# Maxwell–Wagner relaxation in a two-layer capacitor dielectric

## Problem

A model metal–insulator–metal capacitor contains two dielectric layers in series. Its relative permittivities and conductivities are assumed parameters, listed here with the given thicknesses.

| Quantity | Layer 1 | Layer 2 |
|---|---|---|
| Thickness $d_k$ | 8 nm | 2 nm |
| Relative permittivity $\varepsilon_k$ (assumed) | 20 | 4 |
| Conductivity $\sigma_k$ (assumed) | 10⁻⁸ S/m | 2 × 10⁻¹⁰ S/m |

The layers are uniform, linear and ohmic, and $\varepsilon_k$ and $\sigma_k$ do not depend on frequency. The field is normal to the layers, and the electrodes add no impedance. The voltage is either a steady 1 V or a sine of amplitude 1 V at 50 Hz. In the dc case the electrode at layer 1 is positive, and the steady state has been reached.

1. Derive the effective permittivity of the stack and evaluate its relaxation parameters.
2. Find the loss tangent at 50 Hz and the dc current density.
3. Compare the layer fields at dc and at 50 Hz.
4. Find the dc interface charge and the value of $\sigma_2$ that removes the relaxation.

## Solution

### 1. Effective permittivity and relaxation parameters

**Series law.** Phasors vary as $e^{+i\omega t}$. The sum of conduction and displacement current densities in layer $k$ is

$$J=\sigma_k^*E_k,\qquad \sigma_k^*=\sigma_k+i\omega\varepsilon_0\varepsilon_k .$$

Charge conservation and Gauss's law make $J$ equal in both layers. The voltage is $V=E_1d_1+E_2d_2$. With $d=d_1+d_2$ and the effective conductivity defined by $J=\sigma^*V/d$,

$$\sigma^*=\frac{d}{d_1/\sigma_1^*+d_2/\sigma_2^*}=\frac{d\,\sigma_1^*\sigma_2^*}{\sigma_1^*d_2+\sigma_2^*d_1}.$$

Define

$$P=\varepsilon_1d_2+\varepsilon_2d_1,\qquad Q=\sigma_1d_2+\sigma_2d_1,\qquad x=i\omega\varepsilon_0 .$$

The denominator is then $Q+xP=Q(1+i\omega\tau)$, with

$$\tau=\frac{\varepsilon_0P}{Q}.$$

**Separation into three terms.** The numerator is quadratic in $x$ and the denominator is linear, so we write

$$\frac{d(\sigma_1+x\varepsilon_1)(\sigma_2+x\varepsilon_2)}{Q+xP}
=\sigma_{dc}+x\varepsilon_\infty+\frac{x\,\Delta\varepsilon}{1+xP/Q}.$$

Multiply by $Q+xP$ and compare powers of $x$:

- $x^0$: $d\sigma_1\sigma_2=\sigma_{dc}Q$
- $x^2$: $d\varepsilon_1\varepsilon_2=\varepsilon_\infty P$
- $x^1$: $d(\varepsilon_1\sigma_2+\varepsilon_2\sigma_1)=\sigma_{dc}P+\varepsilon_\infty Q+\Delta\varepsilon\,Q$

The first two lines give

$$\sigma_{dc}=\frac{d\sigma_1\sigma_2}{Q},\qquad \varepsilon_\infty=\frac{d\varepsilon_1\varepsilon_2}{P}.$$

Inserting them in the third line gives

$$\Delta\varepsilon=\frac{d}{PQ^2}\,(\varepsilon_1Q-\sigma_1P)(\sigma_2P-\varepsilon_2Q).$$

The definitions of $P$ and $Q$ turn the two brackets into $d_1(\varepsilon_1\sigma_2-\varepsilon_2\sigma_1)$ and $d_2(\varepsilon_1\sigma_2-\varepsilon_2\sigma_1)$. Therefore

$$\Delta\varepsilon=\frac{d\,d_1d_2(\varepsilon_1\sigma_2-\varepsilon_2\sigma_1)^2}{PQ^2}.$$

With $\sigma^*=i\omega\varepsilon_0\varepsilon^*$, the effective relative permittivity is one Debye relaxation plus dc conduction:

$$\varepsilon^*=\varepsilon_\infty+\frac{\Delta\varepsilon}{1+i\omega\tau}-\frac{i\sigma_{dc}}{\omega\varepsilon_0}.$$

**Numbers.** The total thickness is $d$ = 10 nm. The two sums are

- $P$ = (20)(2 nm) + (4)(8 nm) = 72.0 nm
- $Q$ = (10⁻⁸ S/m)(2 nm) + (2 × 10⁻¹⁰ S/m)(8 nm) = 2.16 × 10⁻¹⁷ S

Since 1 F/S = 1 s, the relaxation time is

$\tau$ = (8.854 × 10⁻¹² F/m)(72.0 nm) / (2.16 × 10⁻¹⁷ S) = 29.5 ms.

The high-frequency permittivity is

$\varepsilon_\infty$ = (10 nm)(20)(4) / (72.0 nm) = 11.1.

For the relaxation strength, $\varepsilon_1\sigma_2-\varepsilon_2\sigma_1$ = −3.60 × 10⁻⁸ S/m, so

$\Delta\varepsilon$ = (10 nm)(8 nm)(2 nm)(−3.60 × 10⁻⁸ S/m)² / [(72.0 nm)(2.16 × 10⁻¹⁷ S)²] = 6.17.

The dc conductivity is

$\sigma_{dc}$ = (10 nm)(10⁻⁸ S/m)(2 × 10⁻¹⁰ S/m) / (2.16 × 10⁻¹⁷ S) = 9.26 × 10⁻¹⁰ S/m.

### 2. Loss at 50 Hz and current at dc

Write $\varepsilon^*=\varepsilon'-i\varepsilon''$. Separating real and imaginary parts gives

$$\varepsilon'=\varepsilon_\infty+\frac{\Delta\varepsilon}{1+\omega^2\tau^2},\qquad
\varepsilon''=\frac{\Delta\varepsilon\,\omega\tau}{1+\omega^2\tau^2}+\frac{\sigma_{dc}}{\omega\varepsilon_0}.$$

Here $\omega=2\pi f$ = 314 s⁻¹ and $\omega\tau$ = 9.27. Thus

- $\varepsilon'$ = 11.1 + 0.0710 = 11.18
- $\varepsilon''$ = 0.658 + 0.333 = 0.991
- $\tan\delta=\varepsilon''/\varepsilon'$ = 0.0886

The relaxation term contributes more loss than dc conduction. It is proportional to $\omega\tau/(1+\omega^2\tau^2)$, which peaks at $\omega\tau=1$. The peak frequency is $1/(2\pi\tau)$ = 5.39 Hz, below the applied frequency.

At dc the current density is

$J=\sigma_{dc}V/d$ = (9.26 × 10⁻¹⁰ S/m)(1 V) / (10 nm) = 0.0926 A/m².

### 3. Field in each layer

From $E_k=J/\sigma_k^*$ and the series law,

$$E_1=\frac{V\sigma_2^*}{Q(1+i\omega\tau)},\qquad
E_2=\frac{V\sigma_1^*}{Q(1+i\omega\tau)}.$$

At dc these become $E_1=V\sigma_2/Q$ and $E_2=V\sigma_1/Q$. For the sine voltage, the amplitude in layer 2 is

$$|E_2|=\frac{V\sqrt{\sigma_1^2+(\omega\varepsilon_0\varepsilon_1)^2}}{Q\sqrt{1+\omega^2\tau^2}},$$

and exchanging the layer indices gives $|E_1|$, since $Q$ and $\tau$ are unchanged by the exchange.

| Field | dc | Amplitude at 50 Hz |
|---|---|---|
| Layer 1 | 0.00926 V/nm | 0.0552 V/nm |
| Layer 2 | 0.463 V/nm | 0.281 V/nm |

As a check, the dc voltages are (0.00926 V/nm)(8 nm) = 0.0741 V and (0.463 V/nm)(2 nm) = 0.926 V. Their sum is the applied voltage.

The dc field in layer 2 is 1.65 times its amplitude at 50 Hz. For this model, a field limit on layer 2 is therefore reached at a lower dc voltage than sine amplitude.

The field amplitude in layer 2 falls with increasing frequency, while that in layer 1 rises. Both are plotted for a sine voltage of amplitude 1 V, with the thicknesses, permittivities and conductivities held at the values of the problem. The curves start near the dc fields at low frequency and have almost reached their high-frequency plateaus at 50 Hz.

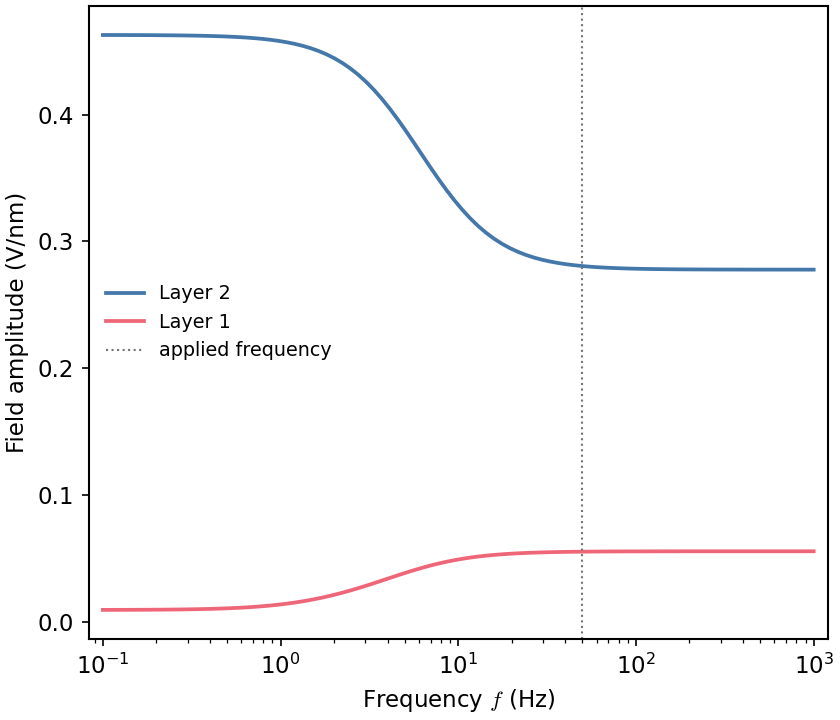

### 4. Interface charge and matching

Take the field as positive from layer 1 to layer 2. Gauss's law gives the free charge per area at the interface:

$$q_s=\varepsilon_0(\varepsilon_2E_2-\varepsilon_1E_1)
=\frac{\varepsilon_0V(\varepsilon_2\sigma_1-\varepsilon_1\sigma_2)}{Q}.$$

At dc,

$q_s$ = (8.854 × 10⁻¹² F/m)(1 V)(3.60 × 10⁻⁸ S/m) / (2.16 × 10⁻¹⁷ S) = 0.0148 C/m².

Division by the elementary charge gives 9.21 × 10¹² charges per cm². The charge is positive.

Both $q_s$ at dc and $\Delta\varepsilon$ vanish when

$$\frac{\varepsilon_1}{\sigma_1}=\frac{\varepsilon_2}{\sigma_2}.$$

With the other parameters fixed, this requires

$\sigma_2=\sigma_1\varepsilon_2/\varepsilon_1$ = (10⁻⁸ S/m)(4) / (20) = 2.00 × 10⁻⁹ S/m.

At this value the relaxation disappears, while the dc conduction term remains.